# Polarisation shift of non-penetrating levels, and why the core-polarisation operator needs a cutoff

## Problem

One valence electron moves outside a closed-shell core of net charge $Q$ and static dipole polarisability $\alpha$.

(a) Obtain the core-polarisation operator.
(b) Find $\langle r^{-4}\rangle$ for a hydrogenic level with $l\ge 1$.
(c) Deduce the level shift and the quantum defect, with the limits $n\gg l$ and large $l$.
(d) Find the behaviour that a cutoff function $w(r)$ must have at the origin.
(e) Evaluate the results for a model of Mg$^+$ with $Q=2$, $n=10$, $l=5$.

## Conventions and premises

Hartree atomic units are used: lengths in $a_0$, energies in $E_h$, and $\alpha$ in $a_0^3$. The premises are:

1. The nucleus is fixed, and spin-orbit coupling is left out.
2. The core responds as a linear static dipole, following the valence electron instantaneously.
3. The level is non-penetrating: apart from polarisation, the core acts on the electron as a point charge $Q$. Exchange and overlap with core orbitals are left out.
4. The cutoff $w$ is continuous, $0\le w\le 1$, and $w\to1$ as $r\to\infty$.

The reduced radial function $u(r)=rR(r)$ is real and normalised by $\int_0^\infty u^2\,dr=1$, and $\langle f\rangle=\int_0^\infty u^2f\,dr$.

## (a) The operator

An electron at distance $r$ produces a field of magnitude $1/r^2$ at the core. The cutoff replaces it by $F=w(r)/r^2$. A core dipole $\mu$ parallel to the field has the energy

$$
\mathcal E(\mu)=\frac{\mu^2}{2\alpha}-\mu F .
$$

The first term is the cost of deforming the core, the second the interaction with the field. The minimum lies at $\mu=\alpha F$, where $\mathcal E=-\alpha F^2/2$. Hence

$$
V_w(r)=-\frac{\alpha\,w(r)^2}{2r^4},\qquad
H=-\tfrac12\nabla^2-\frac Qr+V_w(r).
$$

The cutoff multiplies the field, so its square enters the energy.

## (b) The hydrogenic average of $r^{-4}$

### Step 1: radial equation and energies

Without $V_w$, and with $E=-\kappa^2/2$, the radial equation is

$$
u''=\left[\frac{l(l+1)}{r^2}-\frac{2Q}{r}+\kappa^2\right]u .
$$

Insert $u=r^{l+1}e^{-\kappa r}\sum_k c_kr^k$. Equating the coefficients of each power gives

$$
(k+1)(k+2l+2)\,c_{k+1}=2\left[\kappa(k+l+1)-Q\right]c_k .
$$

The choice $\kappa=Q/(n_r+l+1)$ ends the series at $k=n_r$ and gives a normalisable eigenfunction. With $n=n_r+l+1$,

$$
E=-\frac{Q^2}{2n^2},\qquad \kappa=\frac Qn .
$$

This construction also holds for real $l>0$, with $n_r$ a fixed non-negative integer.

### Step 2: the average of $r^{-2}$

Treat $l$ as a real parameter in

$$
h(l)=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Qr .
$$

The Hellmann–Feynman theorem gives $dE/dl=\langle\partial h/\partial l\rangle=(l+\tfrac12)\langle r^{-2}\rangle$. Its boundary term $u\,\partial_lu'-u'\,\partial_lu$ vanishes at the origin because $u\propto r^{l+1}$ there, and at infinity because $u$ decays exponentially. At fixed $n_r$ one has $dn/dl=1$, so $dE/dl=Q^2/n^3$. Therefore

$$
\langle r^{-2}\rangle=\frac{Q^2}{n^3(l+\frac12)} .
$$

### Step 3: an identity for higher inverse powers

Write the radial equation as $u''=Wu$, with

$$
W=\frac{L}{r^2}-\frac{2Q}{r}+\frac{Q^2}{n^2},\qquad L=l(l+1).
$$

For a smooth function $g(r)$ on $r>0$ define

$$
G=g\,u'^2-g'\,uu'+\tfrac12g''u^2-gWu^2 .
$$

Differentiate and replace $u''$ by $Wu$. The terms in $u'^2$ cancel, as do those in $uu'$. What remains is

$$
G'=\left(\tfrac12g'''-2g'W-gW'\right)u^2 .
$$

If $G$ vanishes at both ends, the integral of the right-hand side is zero.

### Step 4: the average of $r^{-3}$

Take $g=1$. Near the origin $G$ is of order $r^{2l}$, which vanishes for $l\ge1$. At infinity $G$ vanishes exponentially. Since $W'=-2L/r^3+2Q/r^2$,

$$
2L\langle r^{-3}\rangle-2Q\langle r^{-2}\rangle=0
\quad\Rightarrow\quad
\langle r^{-3}\rangle=\frac{Q}{l(l+1)}\langle r^{-2}\rangle .
$$

### Step 5: the average of $r^{-4}$

Take $g=1/r$. Near the origin $G$ is of order $r^{2l-1}$, which again vanishes for $l\ge1$. With $g'=-r^{-2}$ and $g'''=-6r^{-4}$,

$$
\tfrac12g'''-2g'W-gW'=\frac{4L-3}{r^4}-\frac{6Q}{r^3}+\frac{2Q^2}{n^2r^2}.
$$

The contributions to the first term are $-3$, $2L$ and $2L$; those to the second are $-4Q$ and $-2Q$. Integration gives

$$
(4L-3)\langle r^{-4}\rangle=6Q\langle r^{-3}\rangle-\frac{2Q^2}{n^2}\langle r^{-2}\rangle .
$$

Use Step 4 and $4L-3=(2l-1)(2l+3)$:

$$
\langle r^{-4}\rangle=\frac{2Q^2}{(2l-1)(2l+3)}\left[\frac{3}{l(l+1)}-\frac1{n^2}\right]\langle r^{-2}\rangle .
$$

Insert Step 2, and write $(2l-1)(2l+3)=4(l-\tfrac12)(l+\tfrac32)$. The result for $l\ge1$ is

$$
\boxed{\;\langle r^{-4}\rangle=\frac{Q^4\left[3n^2-l(l+1)\right]}{2n^5\,(l-\frac12)\,l\,(l+\frac12)(l+1)(l+\frac32)}\;}
$$

## (c) Level shift and quantum defect

### First-order energy

Choose the cutoff

$$
w(r)=1-e^{-(r/r_c)^2}.
$$

Because $1-e^{-x^2}\le x^2$, the operator obeys $|V_w|\le\alpha/(2r_c^4)$ and is bounded. It is also central, so it does not mix different $l$ or $m$. Within one such sector the bound hydrogenic levels are non-degenerate apart from spin, on which $V_w$ does not act. Perturbation theory for a bounded perturbation of an isolated level then gives, at fixed $r_c$,

$$
\Delta E=-\frac\alpha2\left\langle\frac{w^2}{r^4}\right\rangle+O(\alpha^2).
$$

For $l\ge1$ the function $u^2/r^4$ is integrable and $w^2\le1$. By dominated convergence the average tends to $\langle r^{-4}\rangle$ as $r_c\to0$. The first-order shift of a non-penetrating level is therefore

$$
\boxed{\;\Delta E=-\frac\alpha2\langle r^{-4}\rangle\;}
$$

The order of the steps matters: the expansion in $\alpha$ is made at fixed $r_c$, and $r_c\to0$ is then taken in the first-order coefficient. Part (d) shows that the operator without a cutoff has no lower bound.

### The part removed by the cutoff

Let $u\simeq a\,r^{l+1}$ near the origin. With $r=r_ct$, the average removed by the cutoff is, to leading order as $r_c\to0$,

$$
\left\langle\frac{1-w^2}{r^4}\right\rangle\simeq a^2r_c^{2l-1}\int_0^\infty t^{2l-2}\left(2e^{-t^2}-e^{-2t^2}\right)dt .
$$

The Gaussian integrals give

$$
\left\langle\frac{1-w^2}{r^4}\right\rangle\simeq\frac{a^2r_c^{2l-1}}2\,\Gamma(l-\tfrac12)\left[2-2^{-(l-1/2)}\right],\qquad l\ge1 .
$$

The correction vanishes as $r_c^{2l-1}$, so each unit of $l$ adds two powers of $r_c$.

### Quantum defect

Define $\delta$ by $E=-Q^2/[2(n-\delta)^2]$. To first order in $\delta$,

$$
E=-\frac{Q^2}{2n^2}-\frac{Q^2}{n^3}\delta .
$$

Comparison with $\Delta E$ gives $\delta=-n^3\Delta E/Q^2$, or

$$
\boxed{\;\delta=\frac{\alpha Q^2}{4}\,\frac{3-l(l+1)/n^2}{(l-\frac12)\,l\,(l+\frac12)(l+1)(l+\frac32)}\;}
$$

An attractive polarisation potential thus gives a positive defect. Since $l\le n-1$, one has $l(l+1)\le n(n-1)<n^2$, and the numerator lies between 2 and 3.

For fixed $l$ and $n\to\infty$ the numerator tends to 3:

$$
\delta_\infty=\frac{3\alpha Q^2}{4P_l},\qquad
P_l=(l-\tfrac12)\,l\,(l+\tfrac12)(l+1)(l+\tfrac32).
$$

For large $l$,

$$
\frac1{P_l}=\frac1{l^5}\left[1-\frac5{2l}+O(l^{-2})\right]
\quad\Rightarrow\quad
\delta_\infty\simeq\frac{3\alpha Q^2}{4l^5}.
$$

This leading form therefore requires both $n\gg l$ and $l\gg1$. The first correction disappears if the expansion is made in $\lambda=l+\tfrac12$. Then $P_l=\lambda(\lambda^2-\tfrac14)(\lambda^2-1)$, and

$$
\delta_\infty=\frac{3\alpha Q^2}{4\lambda^5}\left[1+\frac5{4\lambda^2}+O(\lambda^{-4})\right].
$$

## (d) Why a cutoff is needed

### Finite first-order shift for s states

For $l=0$ the series of Step 1 starts with $c_0\ne0$, so $u\simeq ar$ with $a=R(0)\ne0$. The integrand of the first-order shift behaves as

$$
\frac{u^2w^2}{r^4}\simeq a^2\frac{w^2}{r^2}.
$$

The condition for a finite s-state shift is thus that $\int_0 w^2r^{-2}\,dr$ converges at its lower limit. Without a cutoff, $w=1$, the integral from $\varepsilon$ grows as $1/\varepsilon$. For a power law

$$
w^2\simeq c\,r^p,\qquad c>0,
$$

the integrand is proportional to $r^{p-2}$, and convergence requires $p>1$.

### A lower bound for the Hamiltonian

A finite first-order integral does not ensure that $H$ is bounded below. Consider the trial function

$$
u_b(r)=N_b\,r^{l+2}e^{-r/b},
$$

multiplied by a spherical harmonic. Scaling $r=bx$ makes the kinetic energy, including its centrifugal part, proportional to $b^{-2}$. The Coulomb energy is proportional to $-b^{-1}$. Without a cutoff the polarisation energy is proportional to $-b^{-4}$. For $l=0$ the integrals give

$$
\langle H\rangle_b=\frac1{6b^2}-\frac{Q}{2b}-\frac{\alpha}{3b^4}.
$$

As $b\to0$ the last term dominates and $\langle H\rangle_b\to-\infty$. The same powers of $b$ occur for each $l$. A variational calculation with the uncut operator therefore has no lower bound, even in a sector where $\langle r^{-4}\rangle$ is finite.

With $w^2\simeq c\,r^p$ and $0<p<2$, the polarisation energy scales as $-b^{p-4}$ for small $b$. This still dominates $b^{-2}$, so such a cutoff is too weak.

For $p>2$ the Hamiltonian is bounded below. To prove it, start from

$$
0\le\int_0^\infty\left(u'-\frac{u}{2r}\right)^2dr
=\int_0^\infty u'^2\,dr-\int_0^\infty\frac{uu'}r\,dr+\frac14\int_0^\infty\frac{u^2}{r^2}\,dr .
$$

Integration by parts turns the middle integral into $\tfrac12\int u^2r^{-2}dr$, because $u^2/r$ vanishes at both ends. Hence

$$
\frac12\int_0^\infty u'^2\,dr\ge\frac18\int_0^\infty\frac{u^2}{r^2}\,dr .
$$

The centrifugal energy is non-negative, so in each sector

$$
\langle H\rangle\ge\left\langle\frac1{8r^2}-\frac Qr-\frac{\alpha w^2}{2r^4}\right\rangle .
$$

At small $r$ the last term is of order $r^{p-4}$, less singular than $r^{-2}$ when $p>2$. The function in the brackets then tends to $+\infty$ at the origin and to zero at infinity. Being continuous in between, it has a lower bound, and so has $H$.

For power-law cutoffs the two requirements are thus:

- $p>1$ for a finite first-order s-state shift;
- $p>2$ as a sufficient condition for a Hamiltonian bounded below.

The Gaussian cutoff has $w^2\simeq r^4/r_c^4$, so $p=4$ meets both. Its potential at the origin is finite, $V_w(0)=-\alpha/(2r_c^4)$.

### Dependence of the s-state shift on the cutoff radius

For the Gaussian cutoff and $l=0$, put $r=r_cx$. Since $R$ is bounded and $R(r_cx)\to R(0)$ as $r_c\to0$,

$$
\left\langle\frac{w^2}{r^4}\right\rangle\simeq\frac{R(0)^2}{r_c}\int_0^\infty\frac{(1-e^{-x^2})^2}{x^2}\,dx .
$$

Expand the square as $2(1-e^{-x^2})-(1-e^{-2x^2})$ and use $\int_0^\infty(1-e^{-sx^2})x^{-2}dx=\sqrt{\pi s}$. The first-order shift becomes

$$
\Delta E_s\simeq-\frac{\alpha R(0)^2}{2r_c}\sqrt\pi\,(2-\sqrt2),\qquad r_c\to0 .
$$

It grows as $1/r_c$, whereas the cutoff correction for $l\ge1$ vanishes as $r_c^{2l-1}$. For s states the cutoff radius is therefore part of the definition of the operator.

## (e) Numerical illustration: a model of Mg$^+$

The core is Mg$^{2+}$, hence $Q=2$. The model takes an assumed polarisability $\alpha=0.5\,a_0^3$ and an assumed cutoff radius $r_c=1\,a_0$. The numbers below belong to this model.

For $n=10$ and $l=5$ the boxed average gives

$$
\langle r^{-4}\rangle=4.48 × 10⁻⁶\;a_0^{-4}.
$$

The first-order shift is

$$
\Delta E=-\frac\alpha2\langle r^{-4}\rangle=−0.0304\ \text{meV},
$$

which corresponds to a wavenumber shift of −0.246 cm$^{-1}$. The quantum defects are:

| Expression | Value |
|---|---|
| $\delta$ at the given $n$ and $l$ | 2.80 × 10⁻⁴ |
| $\delta_\infty=3\alpha Q^2/(4P_l)$ | 3.11 × 10⁻⁴ |
| $3\alpha Q^2/(4\lambda^5)$, $\lambda=l+\tfrac12$ | 2.98 × 10⁻⁴ |
| $3\alpha Q^2/(4l^5)$ | 4.80 × 10⁻⁴ |

At this $l$ the form in $\lambda$ lies closer to $\delta_\infty$ than the form in $l$.

The ratio of each leading form to the full $\delta_\infty$ is plotted against $l$, drawn as a continuous variable; $\alpha$ and $Q$ cancel in it. The form in $l$ lies above the full result and the form in $\lambda$ below it, with ratios of 1.54 and 0.959 at $l=5$. Both approach 1 as $l$ grows, and the form in $\lambda$ stays closer throughout the range shown.

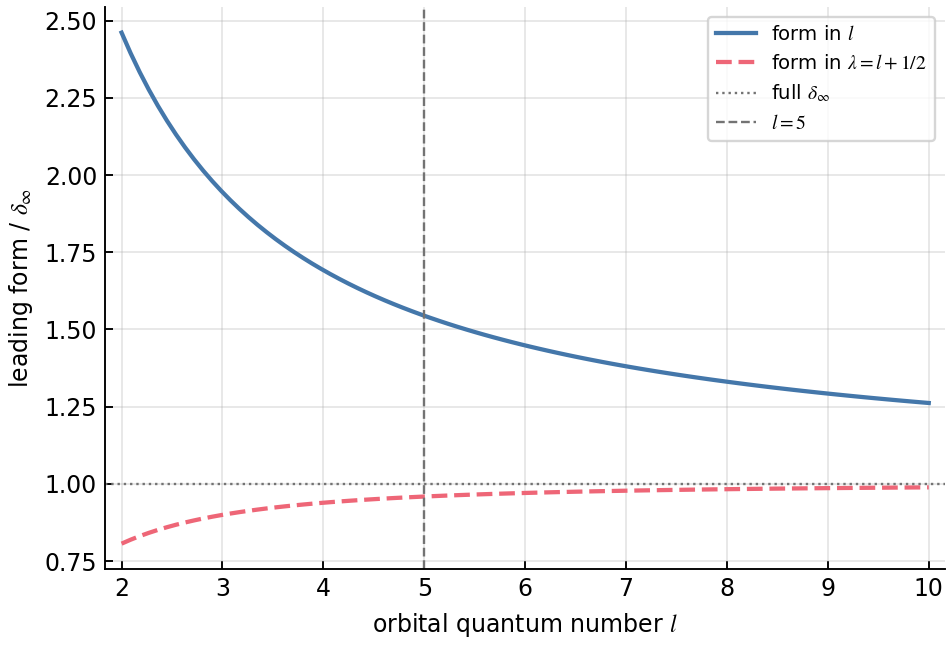

Finally, the hydrogenic radial function gives the fraction of the average removed by the Gaussian cutoff:

$$
\frac{\langle(1-w^2)/r^4\rangle}{\langle r^{-4}\rangle}=7.5 × 10⁻⁶.
$$

The first-order shift with the cutoff is smaller in magnitude by this fraction. In the model the high-$l$ level thus measures $\alpha$ with little dependence on $r_c$, while the s-state shift requires $r_c$ to be specified.